How confinement and magnetic field set the collective resonance of a two-dimensional electron gas

1. The model and its conventions

Take N interacting electrons in an inversion-layer model. Each has charge −e, with e > 0, and the same isotropic in-plane mass m. The vector r_j = (x_j, y_j) lies in the layer. A magnetic field B > 0 points along +z, and ω_c = eB/m. The in-plane well is ½mω₀²r_j². A potential V(z_j) of any shape binds the electrons to the interface. The pair interaction depends on coordinate differences alone, and a uniform electric field E(t) lies in the plane. Spin-orbit coupling, disorder and lattice scattering are left out. The unconfined gas is the limit ω₀ → 0 at fixed B.

2. What dimensional analysis allows

Let C = e²/(4πε₀ε) be the Coulomb strength, d the layer thickness and l₀ = √(ħ/(mω₀)). Dimensional analysis permits a resonance frequency of the form

ω = ω₀ F(β, C/(ħω₀l₀), d/l₀, eE l₀/(ħω₀), N), with β = ω_c/ω₀.

Pause and predict: which of these five arguments survive if the force on the centre of mass contains no pair force?

Let R = (X, Y) be the mean of the r_j. Pair forces cancel in the sum, and V(z_j) has no in-plane force. The Heisenberg equations then give

Ẍ = −ω₀²X − ω_cẎ − eE_x/m
Ÿ = −ω₀²Y + ω_cẊ − eE_y/m.

With Z = X + iY these become

Z̈ − iω_cŻ + ω₀²Z = −(e/m)(E_x + iE_y).

For E = 0, inserting Z ∝ exp(iνt) gives ν² − ω_cν − ω₀² = 0. Its roots are ν = ω₊ and ν = −ω₋, where

ω± = Ω ± ω_c/2, Ω = √(ω₀² + ω_c²/4).

The ω₊ motion runs counterclockwise seen from +z, and the ω₋ motion runs clockwise. Two relations follow at once: ω₊ − ω₋ = ω_c and ω₊ω₋ = ω₀².

The same equation fixes the quantum transitions. The operator A = Ż + iω₋Z obeys dA/dt = iω₊A, so [H, A] = ħω₊A, and A raises the energy by ħω₊. The operator D = Ż − iω₊Z obeys dD/dt = −iω₋D, so D lowers the energy by ħω₋. Since Z = (A − D)/(2iΩ), the dipole operator connects states whose energies differ by ħω₊ or ħω₋.

Of the five arguments, β alone survives:

ω±/ω₀ = √(1 + β²/4) ± β/2.

Neither ħ, N, thickness, interaction strength nor drive amplitude enters.

3. Interaction: weak and strong

Pause and predict: does the interaction vanish from the whole spectrum, or from the dipole response?

Test two electrons with a model repulsion that pushes electron 1 with force mκ(r₁ − r₂) and electron 2 with the opposite force, where 0 < 2κ < ω₀². The relative coordinate z = (x₁ − x₂) + i(y₁ − y₂) obeys

z̈ − iω_cż + (ω₀² − 2κ)z = 0.

Its frequencies are √(Ω² − 2κ) ± ω_c/2. For weak repulsion both shift by −κ/Ω to first order. As 2κ approaches ω₀², the slower one tends to zero. The centre-of-mass pair stays at ω± throughout. The uniform field cancels from the relative equation, so the interaction-dependent modes are not driven.

This is an exact condition on time-dependent density functional theory. Suppose a Kohn–Sham system in the same B, with a scalar potential v_xc, reproduces the density n. The density fixes R(t), hence Ṙ and R̈. The interacting and Kohn–Sham force balances must therefore agree. The Hartree force sums to zero by pair symmetry, which leaves

∫ n ∇v_xc d³r = 0 for the in-plane components.

A local adiabatic form v_xc = f(n) meets this condition when n vanishes at the boundary: n∇f(n) = ∇g(n) with g′(n) = n f′(n), and the integral of the gradient is zero.

4. How strongly each line absorbs

Frequencies alone do not say what remains when the well is removed. Start from a stationary state, for which the equation of motion gives ⟨R⟩ = 0 when ω₀ > 0. Apply a short pulse along x with ∫E_x dt = J. It sets ⟨Ẋ⟩ = −eJ/m, and afterwards

⟨Ẋ⟩ = −(eJ/m)[f₊ cos ω₊t + f₋ cos ω₋t], f± = ω±/(ω₊ + ω₋).

The weights add to 1. Superposing such pulses gives the response to any E_x(t). The work done by the field is −eN∫E_x⟨Ẋ⟩dt. Its double time integral over t′ < t is half of the integral over all t and t′, so

W = (Ne²/2m)[f₊|Ê(ω₊)|² + f₋|Ê(ω₋)|²], Ê(ω) = ∫E_x(t) exp(iωt) dt.

The gas takes energy from the Fourier components of the field at ω₊ and ω₋, and from no others.

5. Small β: the well dominates

Pause and predict: do the two lines first move symmetrically or together?

Expanding the square root gives

ω± = ω₀ ± ω_c/2 + ω_c²/(8ω₀) + O(ω₀β⁴)
f± = 1/2 ± β/4 + O(β³).

The first correction splits the lines symmetrically. The second raises both. At B = 0 they merge at ω₀ with equal weights.

6. Large β: the magnetic field dominates

Now let s = (ω₀/ω_c)² be small. Then

ω₊ = ω_c(1 + s − s² + O(s³))
ω₋ = ω_c(s − s² + O(s³))
f₋ = s − 3s² + O(s³), f₊ = 1 − f₋.

Pause and predict: what becomes of ω₋ when the well is switched off?

Its frequency and its weight both go to zero. The absorbed energy tends to

W = (Ne²/2m)|Ê(ω_c)|²,

so the unconfined gas has one absorption line, at ω_c. The vanishing frequency belongs to a free displacement of the orbit centre.

Doubling B at fixed ω₀ doubles ω_c. To leading order it halves the upward shift ω₀²/ω_c and quarters f₋.

7. Where the regimes meet

The two terms in Ω are equal at β = 2, which defines the crossover field

B_x = 2mω₀/e.

There ω± = (√2 ± 1)ω₀ and f₋ = (1 − 1/√2)/2 = 0.146. The same point bounds both expansions: the binomial series in β²/4 converges for β ≤ 2, and the one in 4/β² converges for β ≥ 2.

The two branches leave a common point at β = 0, and with growing β the upper one closes in on the line ω = ω_c from above while the lower one sinks towards zero. Plotted are ω₊ and ω₋ from the closed formula in units of ω₀, which is held fixed, against β = ω_c/ω₀. The vertical line marks the crossover at β = 2.

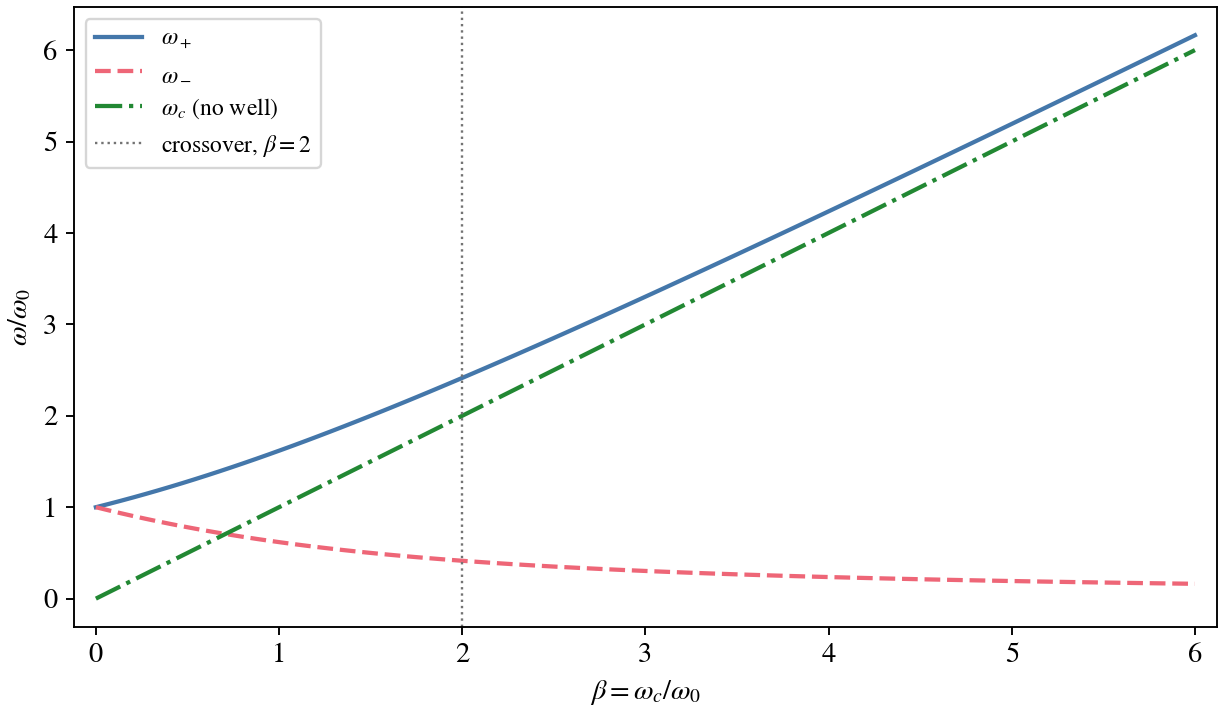

Mass needs separate care if the spring constant K = mω₀² is held fixed instead of ω₀. Then β = eB/√(Km), and the crossover mass is (eB/2)²/K.

Heavy electrons: ω± ≈ √(K/m) ± eB/(2m) + (eB)²/(8m^(3/2)K^(1/2)).
Light electrons: ω₊ ≈ eB/m + K/(eB) and ω₋ ≈ K/(eB) − mK²/(eB)³.

Pause and predict: which limit loses the mass altogether?

It is the slow mode of light electrons: ω₋ → K/(eB) as m → 0. Inertia drops out, and the well force balances the magnetic force.

8. Numbers for a silicon inversion-layer model

Use an assumed in-plane mass of 0.2 free-electron masses. At 8 T the unconfined model gas absorbs at ħω_c = 4.63 meV, or ω_c/(2π) = 1.12 THz.

Compare this with the interaction. Take a sheet density n_s of 10¹² cm⁻² and the distance 1/√(πn_s). Let the model have the static dielectric constant of silicon on both sides of the layer, 11.7 (compiled value, 300 K, Ioffe Institute). The Coulomb energy at that distance is 21.8 meV, which is 4.71 times ħω_c. Within the stated premises, even this interaction leaves the cyclotron line at ω_c.

Now add a lateral well with an assumed ħω₀ = 0.5 meV. Its crossover field is B_x = 1.73 T. The closed formulas give:

B (T) | ħω₊ (meV) | ħω₋ (meV) | f₋
0.4 | 0.629 | 0.397 | 0.387
1.73 | 1.21 | 0.207 | 0.146
8 | 4.68 | 0.0534 | 0.0113

Check the expansions against the outer rows. At 0.4 T the three-term small-β series gives ħω₊ = 0.62917 meV, against 0.62899 meV from the closed formula. At 8 T the large-β form ω_c + ω₀²/ω_c gives 4.6847 meV, against 4.6841 meV.

9. A final prediction: when may the gas be called unconfined?

Require ω₊ to lie no more than a fraction δ above ω_c. Before reading on, decide whether the permitted ω₀/ω_c scales as δ or as √δ.

At the limit, ω₊ = (1 + δ)ω_c. The difference relation gives ω₋ = δω_c, and the product relation then gives

ω₀ = ω_c√(δ(1 + δ)).

For small δ the permitted ratio scales as √δ. With δ = 0.1 percent at 8 T, the model allows ħω₀ up to 0.147 meV. At fixed δ and m this bound grows in proportion to B.